Gradient tolerance of the defect-free window in a large silicon crystal

The gradient spread across the growth interface decides whether one pull rate can keep the whole cross-section free of harmful grown-in defects. The vacancy limit and the interstitial limit must each be applied at the right radius.

Setting and conventions

A model crystal of diameter 450 mm grows with a strongly curved interface. G is the magnitude of the axial temperature gradient on the crystal side of the interface. It is lowest at the centre, G_min = 2.0 K/mm, and highest at the edge, G_max = 2.5 K/mm. The pull rate V is the same at every radius, and growth is steady.

C_Ve and C_Ie are the equilibrium vacancy and interstitial concentrations at the interface, with Δ = C_Ve − C_Ie > 0. The residual C is the vacancy concentration minus the interstitial concentration after recombination has used up the minority species. Positive C means vacancies, negative C means interstitials.

No harmful defects form while −bΔ ≤ C ≤ aΔ, with 0 < a < 1 and b > 0. The model uses the assumed values a = 0.06 and b = 0.04.

The residual law

Let z point from the interface into the crystal. Radial diffusion is left out, so each radius is a separate axial column. The net flux of vacancies minus interstitials is

J = V(C_V − C_I) − D_V dC_V/dz + D_I dC_I/dz.

At the interface the concentrations are C_Ve and C_Ie. Their slopes are taken as −s_V G and −s_I G, with s_V and s_I fixed. Then

J = VΔ − KG, where K = D_I s_I − D_V s_V, taken as positive.

Recombination removes the two species in pairs, so J does not change along z. Far from the interface diffusion has stopped and J = VC. With ξ = K/Δ this gives

C = Δ(1 − ξG/V).

The model takes an assumed ξ = 0.0025 mm²/(K s), equal at all radii.

WRONG ATTEMPT (the result below is false)

1. The edge has the highest gradient, so the vacancy limit is applied there: 1 − ξG_max/V ≤ a, or V ≤ ξG_max/(1 − a).
2. The interstitial limit is applied at the centre: ξG_min/V − 1 ≤ b, or V ≥ ξG_min/(1 + b).
3. The two bounds are compatible if G_max/G_min ≥ (1 − a)/(1 + b). The right side is below 1, so every gradient spread passes.
4. For this crystal the "defect-free" window runs from 4.81 to 6.65 µm/s.

Wrong answer: there is no upper limit on G_max/G_min.

The symptom

In the wrong result, raising G_max at fixed G_min widens the window. That cannot be right. The centre alone permits a certain range of V, and a demand at the edge can remove pull rates from that range but cannot add any.

A direct check confirms the fault. At the middle of the claimed window, V = 5.73 µm/s, the residual law gives 0.127Δ of vacancies at the centre, above the limit of 0.06Δ. At the edge it gives 0.0911Δ of interstitials, above the limit of 0.04Δ.

The faulty line

Line 1 is at fault. At fixed V, C falls as G rises, because dC/dG = −ξΔ/V. The largest vacancy excess therefore sits where G is lowest, at the centre. Line 2 carries the same exchange over to the interstitials, whose largest excess sits at the edge.

The mended derivation

Vacancy limit at the centre:
1 − ξG_min/V ≤ a, so V ≤ ξG_min/(1 − a).

Interstitial limit at the edge:
ξG_max/V − 1 ≤ b, so V ≥ ξG_max/(1 + b).

Since C is monotonic in G, every radius between these extremes then also meets both limits. A common pull rate exists if and only if the lower bound does not exceed the upper one:

G_max/G_min ≤ (1 + b)/(1 − a).

Write L = (1 + b)/(1 − a) and ρ = G_max/G_min. For ρ ≤ L, the pull rate may vary about the middle of its window by the fraction

±(L − ρ)/(L + ρ).

At ρ = L this tolerance is zero and a single pull rate remains.

Size of the error

The model permits a ratio of at most 1.106, while this crystal has 1.250. The correct bounds require V ≥ 6.01 µm/s at the edge and V ≤ 5.32 µm/s at the centre. They miss each other by 0.690 µm/s, so no pull rate works. The wrong attempt promised a window 1.84 µm/s wide. At its upper end the centre would hold 4.13 times the permitted vacancy excess.

With G_min unchanged, the edge gradient must come down to 2.213 K/mm or less. An edge gradient of 2.1 K/mm opens a window from 5.05 to 5.32 µm/s, a pull-rate tolerance of ±2.6 %.

The upper limit on V set at the centre is compared with the lower limit set at the edge as G_max varies, with G_min = 2.0 K/mm, a = 0.06, b = 0.04 and ξ = 0.0025 mm²/(K s) held fixed. The window between the two lines narrows as G_max rises and closes at 2.213 K/mm. Beyond that point the lower limit lies above the upper one, and no common pull rate exists.

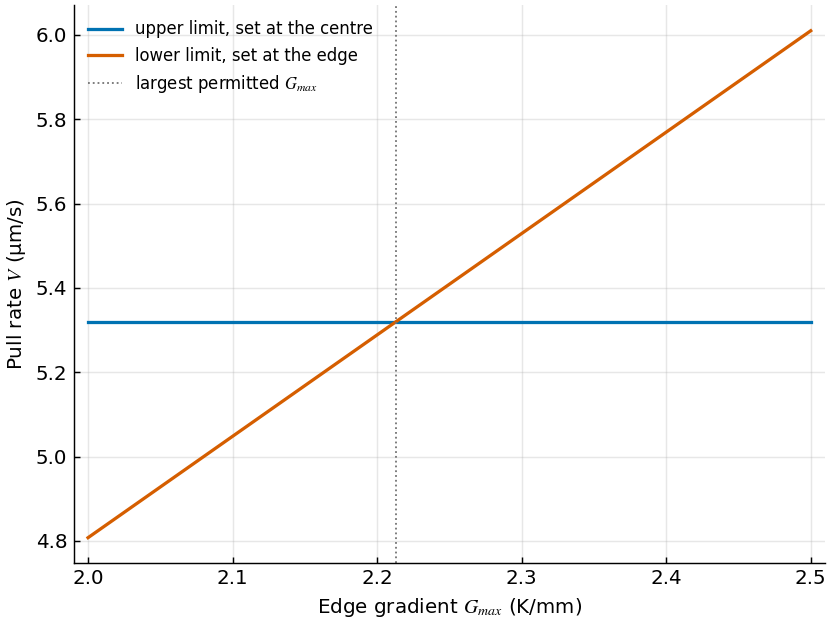

